\section*{Question: uncracked phosphine in the hydride epitaxy of InP}

Solid InP grows from InCl and a phosphorus carrier in hydrogen. Two overall reactions, each written for one formula unit of InP, are compared in the same gas:
\begin{equation}
\mathrm{InCl}+\tfrac14\,\mathrm{P_4}+\tfrac12\,\mathrm{H_2}\rightleftharpoons\mathrm{InP}+\mathrm{HCl}\qquad(\mathrm{route}\ 1),
\label{route1}
\end{equation}
\begin{equation}
\mathrm{InCl}+\mathrm{PH_3}\rightleftharpoons\mathrm{InP}+\mathrm{HCl}+\mathrm{H_2}\qquad(\mathrm{route}\ 2).
\label{route2}
\end{equation}
Route 1 uses cracked phosphine, route 2 uses phosphine that has not decomposed. The cracking reaction is
\begin{equation}
\mathrm{PH_3}\rightleftharpoons\tfrac14\,\mathrm{P_4}+\tfrac32\,\mathrm{H_2},
\label{crack}
\end{equation}
with equilibrium constant $K_d$.

\textbf{Conventions.} The gas is ideal and the solid is pure InP with activity 1. The activity of a gas is $a_j=p_j/p^\circ$ with $p^\circ=1$ bar, and equilibrium constants are dimensionless. The subscripts I, C, 4, P and H denote InCl, HCl, P$_4$, PH$_3$ and H$_2$. The affinity of route $i$ is $A_i=-(\partial G/\partial\xi_i)_{T,p}$, where $\xi_i$ is the extent of reaction in moles of InP. A positive affinity drives growth.

\textbf{Data of the model system.} The temperature is 900 K. The activities at the surface are

\begin{center}
\begin{tabular}{lllll}
InCl & HCl & P$_4$ & PH$_3$ & H$_2$\\
\hline
0.01 & 0.002 & 0.0025 & 0.01 & 0.9
\end{tabular}
\end{center}

The equilibrium constants are assumed to be $K_1=2$ for route 1 and $K_d=200$ for cracking.

\textbf{Kinetic model.} The net growth rates of the two routes, each acting alone, are assumed to follow
\begin{equation}
r_1=k_1^+a_Ia_4^{1/4}a_H^{1/2}-k_1^-a_C,\qquad
r_2=k_2^+a_Ia_P-k_2^-a_Ca_H .
\label{laws}
\end{equation}
The first term of each law is the forward rate $v_i^+$, the second is the backward rate $v_i^-$. All rates are given as thickness per time; both routes deposit the same solid, so the conversion from moles is the same. The surface activities are held fixed, whatever the growth rate. At the tabulated composition the two forward rates are assumed equal, $v_1^+=v_2^+=v^+$. Route 1 alone gives $r_1=5$ nm/s in this model.

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] Derive and evaluate the affinity gained when PH$_3$ replaces P$_4$ as the reactant. (5 marks)
\item[(b)] Find the growth rate $r_2$ of route 2 alone. (5 marks)
\item[(c)] With the rate constants unchanged, compare the routes in a gas of the same total phosphorus content in which a fraction 0.9 of the phosphorus is cracked, and in a gas at phosphine equilibrium. (4 marks)
\end{enumerate}

\section*{Wrong attempt at part (b)}

\textbf{This attempt is wrong. Its affinities are right; its growth rate is not.}

The reaction quotients of the two routes are
\begin{equation}
Q_1=\frac{a_C}{a_Ia_4^{1/4}a_H^{1/2}}=0.943,\qquad
Q_2=\frac{a_Ca_H}{a_Ia_P}=18.
\label{quotients}
\end{equation}
Route 2 is the sum of route 1 and cracking, so $K_2=K_1K_d=400$. With $A_i=RT\ln(K_i/Q_i)$ the affinities are
\begin{equation}
A_1=5.63\ \mathrm{kJ/mol},\qquad
A_2=23.2\ \mathrm{kJ/mol}.
\label{affvalues}
\end{equation}
The affinity is the driving force of growth. A driving force that is larger by some factor gives a rate that is larger by the same factor:
\begin{equation}
\frac{r_2}{r_1}=\frac{A_2}{A_1}=4.12\qquad(\mathrm{wrong}).
\label{slip}
\end{equation}
Hence
\begin{equation}
r_2=20.6\ \mathrm{nm/s}\qquad(\mathrm{wrong}).
\label{wronganswer}
\end{equation}

\section*{The symptom}

The answer requires a negative backward rate. To see this, find the forward rate from the data for route 1. The net rate of route 1 must vanish at its equilibrium, where $Q_1=K_1$. The first law in (\ref{laws}) then gives $k_1^+/k_1^-=K_1$, and at any other composition
\begin{equation}
\frac{v_1^-}{v_1^+}=\frac{k_1^-}{k_1^+}\,\frac{a_C}{a_Ia_4^{1/4}a_H^{1/2}}=\frac{Q_1}{K_1}.
\end{equation}
The forward rate follows from $r_1=v^+(1-Q_1/K_1)$:
\begin{equation}
v^+=\frac{r_1}{1-Q_1/K_1}=9.46\ \mathrm{nm/s}.
\label{forward}
\end{equation}
Route 2 has the same forward rate. The value in (\ref{wronganswer}) would therefore need
\begin{equation}
v_2^-=v^+-r_2=-11.2\ \mathrm{nm/s}.
\end{equation}
By (\ref{laws}), however, $v_2^-=k_2^-a_Ca_H$ is a product of positive factors. A net growth rate above the forward rate contradicts the kinetic model.

\section*{The faulty line}

The fault is equation (\ref{slip}). It presupposes a law $r_i=LA_i$ with one coefficient $L$ for both routes and for both values of the affinity. Neither the definition of affinity nor the rate laws (\ref{laws}) supply such a law. The affinity fixes the ratio of forward to backward rate; the net rate is their difference. Equations (\ref{quotients}) and (\ref{affvalues}) stand.

\section*{Correct solution}

\subsection*{(a) The affinity gain}

For an ideal gas $\mu_j=\mu_j^\circ+RT\ln a_j$. One mole of reaction by route 1 consumes one mole of InCl, a quarter mole of P$_4$ and half a mole of H$_2$, and forms one mole each of InP and HCl. Therefore
\begin{equation}
A_1=\mu_I+\tfrac14\mu_4+\tfrac12\mu_H-\mu_{\mathrm{InP}}-\mu_C .
\end{equation}
In the same way, route 2 gives
\begin{equation}
A_2=\mu_I+\mu_P-\mu_{\mathrm{InP}}-\mu_C-\mu_H .
\end{equation}
The potentials of InCl, InP and HCl cancel in the difference:
\begin{equation}
\Delta A=A_2-A_1=\mu_P-\tfrac14\mu_4-\tfrac32\mu_H .
\label{difference}
\end{equation}
This is the affinity of the cracking reaction (\ref{crack}). Its standard part is $\mu_P^\circ-\frac14\mu_4^\circ-\frac32\mu_H^\circ=RT\ln K_d$, so
\begin{equation}
\Delta A=RT\ln\frac{K_d\,a_P}{a_4^{1/4}a_H^{3/2}} .
\label{gain}
\end{equation}
In terms of partial pressures the argument of the logarithm is $K_d\,p_P\,(p^\circ)^{3/4}/(p_4^{1/4}p_H^{3/2})$, which is dimensionless.

The gain vanishes when the phosphine activity equals
\begin{equation}
a_P^{\mathrm{eq}}=\frac{a_4^{1/4}a_H^{3/2}}{K_d},
\end{equation}
the value in equilibrium with the P$_4$ and H$_2$ present. It is positive for $a_P>a_P^{\mathrm{eq}}$ and negative for $a_P<a_P^{\mathrm{eq}}$. In the tabulated gas the phosphine activity is 10.5 times $a_P^{\mathrm{eq}}$, and
\begin{equation}
\Delta A=17.6\ \mathrm{kJ/mol}.
\end{equation}
This agrees with the difference of the two affinities in (\ref{affvalues}).

\subsection*{(b) The growth rate}

Write $x_i=A_i/(RT)=\ln(K_i/Q_i)$. The data give $x_1=0.752$ and $x_2=3.10$.

The net rate of route 2 must also vanish at its own equilibrium, so $k_2^+/k_2^-=K_2$. For both routes, then,
\begin{equation}
\frac{v_i^-}{v_i^+}=\frac{Q_i}{K_i}=e^{-x_i},
\label{ratio}
\end{equation}
and the net rate is
\begin{equation}
r_i=v_i^+-v_i^-=v_i^+\left(1-e^{-x_i}\right).
\label{netrate}
\end{equation}
This replaces the proportionality of the wrong attempt. The ratio of the two rates is
\begin{equation}
\frac{r_2}{r_1}=\frac{v_2^+}{v_1^+}\,\frac{1-e^{-x_2}}{1-e^{-x_1}} .
\label{rateratio}
\end{equation}
With equal forward rates the first factor is 1, and
\begin{equation}
\frac{r_2}{r_1}=1.81,\qquad r_2=9.03\ \mathrm{nm/s}.
\label{answer}
\end{equation}
This lies below the forward rate (\ref{forward}), as a positive backward rate demands.

The gain in affinity has a direct kinetic meaning here. Equation (\ref{ratio}) with equal forward rates gives
\begin{equation}
\frac{v_2^-}{v_1^-}=e^{-(x_2-x_1)}=e^{-\Delta A/RT}.
\end{equation}
The backward rate falls from 4.46 nm/s on route 1 to 0.426 nm/s on route 2. The increase in net growth rate is exactly this reduction,
\begin{equation}
r_2-r_1=v_1^--v_2^-=v^+\int_{x_1}^{x_2}e^{-s}\,ds .
\end{equation}
The integrand decreases with $s$: at fixed forward rate, each further increment of affinity adds less to the growth rate than the one before.

\section*{Size of the error}

For equal forward rates, the wrong result divided by the right one is
\begin{equation}
E=\frac{x_2}{x_1}\,\frac{1-e^{-x_1}}{1-e^{-x_2}}=\frac{g(x_1)}{g(x_2)},\qquad g(x)=\frac{1-e^{-x}}{x}.
\label{error}
\end{equation}
The derivative of $g$ is
\begin{equation}
g'(x)=\frac{(1+x)e^{-x}-1}{x^2},
\end{equation}
which is negative for $x>0$ because $e^x>1+x$. Hence $E>1$ whenever $x_2>x_1>0$: with equal forward rates, the slip overestimates the rate of the route with the larger affinity.

In the InP model,
\begin{equation}
E=\frac{20.6\ \mathrm{nm/s}}{9.03\ \mathrm{nm/s}}=2.28.
\end{equation}
The wrong answer is too high by 11.6 nm/s, or 128 per cent of the right answer.

Two limits follow from (\ref{rateratio}) with equal forward rates. If both $x_1$ and $x_2$ tend to zero at a fixed ratio, then $1-e^{-x_i}$ tends to $x_i$ in leading order, and $r_2/r_1$ tends to $A_2/A_1$. If instead $x_2$ grows without bound at fixed $x_1$, then $r_2/r_1$ tends to
\begin{equation}
\frac{1}{1-e^{-x_1}}=1.89,
\end{equation}
while $A_2/A_1$ grows without bound.

\section*{(c) Equal forward rates no longer hold}

Let $f$ be the cracked fraction of the phosphorus, with PH$_3$ and P$_4$ as its carriers. The total phosphorus content, counted in atoms, is
\begin{equation}
a_t=a_P+4a_4=0.0200,
\end{equation}
so that $a_P=(1-f)a_t$ and $a_4=fa_t/4$. The tabulated gas has $f=0.500$. The activities of InCl, HCl and H$_2$, the temperature and the rate constants keep their values.

By (\ref{laws}), the ratio of the forward rates is
\begin{equation}
\phi=\frac{v_2^+}{v_1^+}=\frac{k_2^+}{k_1^+}\,\frac{a_P}{a_4^{1/4}a_H^{1/2}} .
\end{equation}
It equals 1 in the tabulated gas, which fixes $k_2^+/k_1^+$. With a prime for the tabulated gas,
\begin{equation}
\phi=\frac{a_P}{a_P'}\left(\frac{a_4'}{a_4}\right)^{1/4}.
\end{equation}
Phosphine equilibrium requires $\Delta A=0$, that is
\begin{equation}
K_d(1-f)a_t=\left(\frac{fa_t}{4}\right)^{1/4}a_H^{3/2}.
\end{equation}
The left side falls with $f$ and the right side rises, so there is one root, $f_{\mathrm{eq}}=0.944$. Equation (\ref{rateratio}) then gives the last column:

\begin{center}
\begin{tabular}{llllll}
$f$ & $x_1$ & $x_2$ & $A_2/A_1$ & $\phi$ & $r_2/r_1$\\
\hline
0.500 & 0.752 & 3.10 & 4.12 & 1 & 1.81\\
0.9 & 0.899 & 1.49 & 1.66 & 0.173 & 0.226\\
0.944 & 0.911 & 0.911 & 1 & 0.0955 & 0.0955
\end{tabular}
\end{center}

In the second row, route 2 has the larger affinity and the smaller growth rate. Its lower forward rate outweighs its smaller backward fraction $e^{-x_2}$. The slip gives the wrong order of the two routes here, not merely a wrong factor.

In the third row the affinities are equal, so the factors $1-e^{-x_i}$ cancel and $r_2/r_1=\phi$. Route 1 is faster by a factor of 10.5, although the affinity gain is zero. Phosphine equilibrium equalises the affinities of the two routes without equalising their rates.

The comparison of the two routes at different cracked fractions is plotted as $A_2/A_1$ and $r_2/r_1$ against $f$, at $T=900$ K with $a_t=0.0200$, $a_I=0.01$, $a_C=0.002$, $a_H=0.9$ and the rate constants held fixed. Both ratios fall as more phosphine is cracked, but the rate ratio passes 1 already at $f=0.674$, the affinity ratio only at $f_{\mathrm{eq}}=0.944$. Between these two fractions route 2 has the larger affinity and the smaller growth rate, so the slip gives the wrong order throughout this interval.

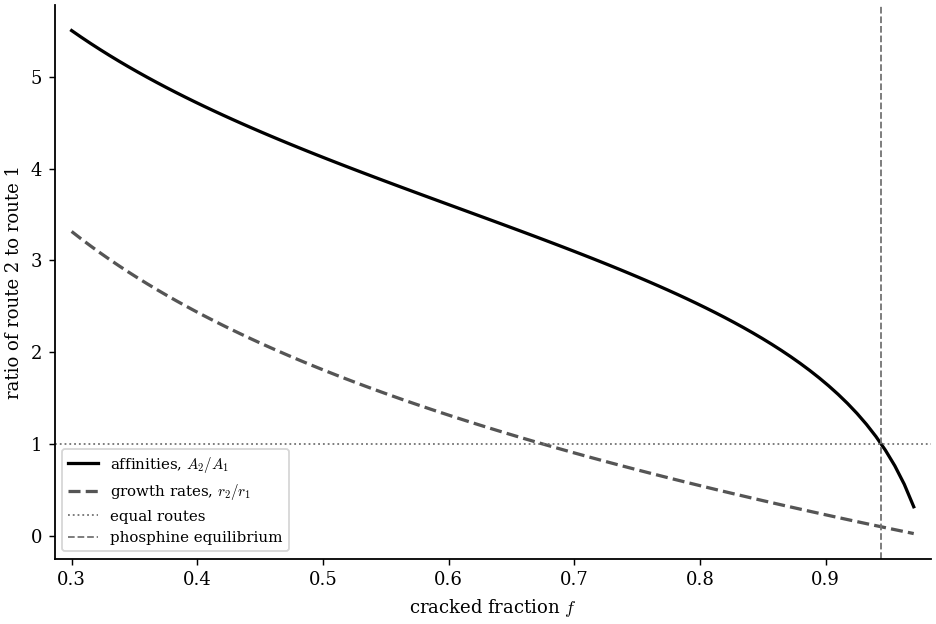

For $x_1$ and $x_2$ both positive, route 2 is the faster one if and only if
\begin{equation}
\phi>\frac{1-e^{-x_1}}{1-e^{-x_2}} .
\label{criterion}
\end{equation}
With the affinities of the tabulated gas the threshold is 0.554. The assumed value $\phi=1$ lies above it, in accord with (\ref{answer}).

\section*{Marks}

\begin{enumerate}
\item[(a)] Two marks for the difference (\ref{difference}), two for the gain (\ref{gain}) with its condition for zero, one for the value.
\item[(b)] Two marks for the rate ratio (\ref{ratio}), two for the net rate (\ref{netrate}), one for the value in (\ref{answer}). An answer that rests on (\ref{slip}) earns no marks in this part.
\item[(c)] Two marks for $\phi$ as a function of composition, one for each of the two comparisons.
\end{enumerate}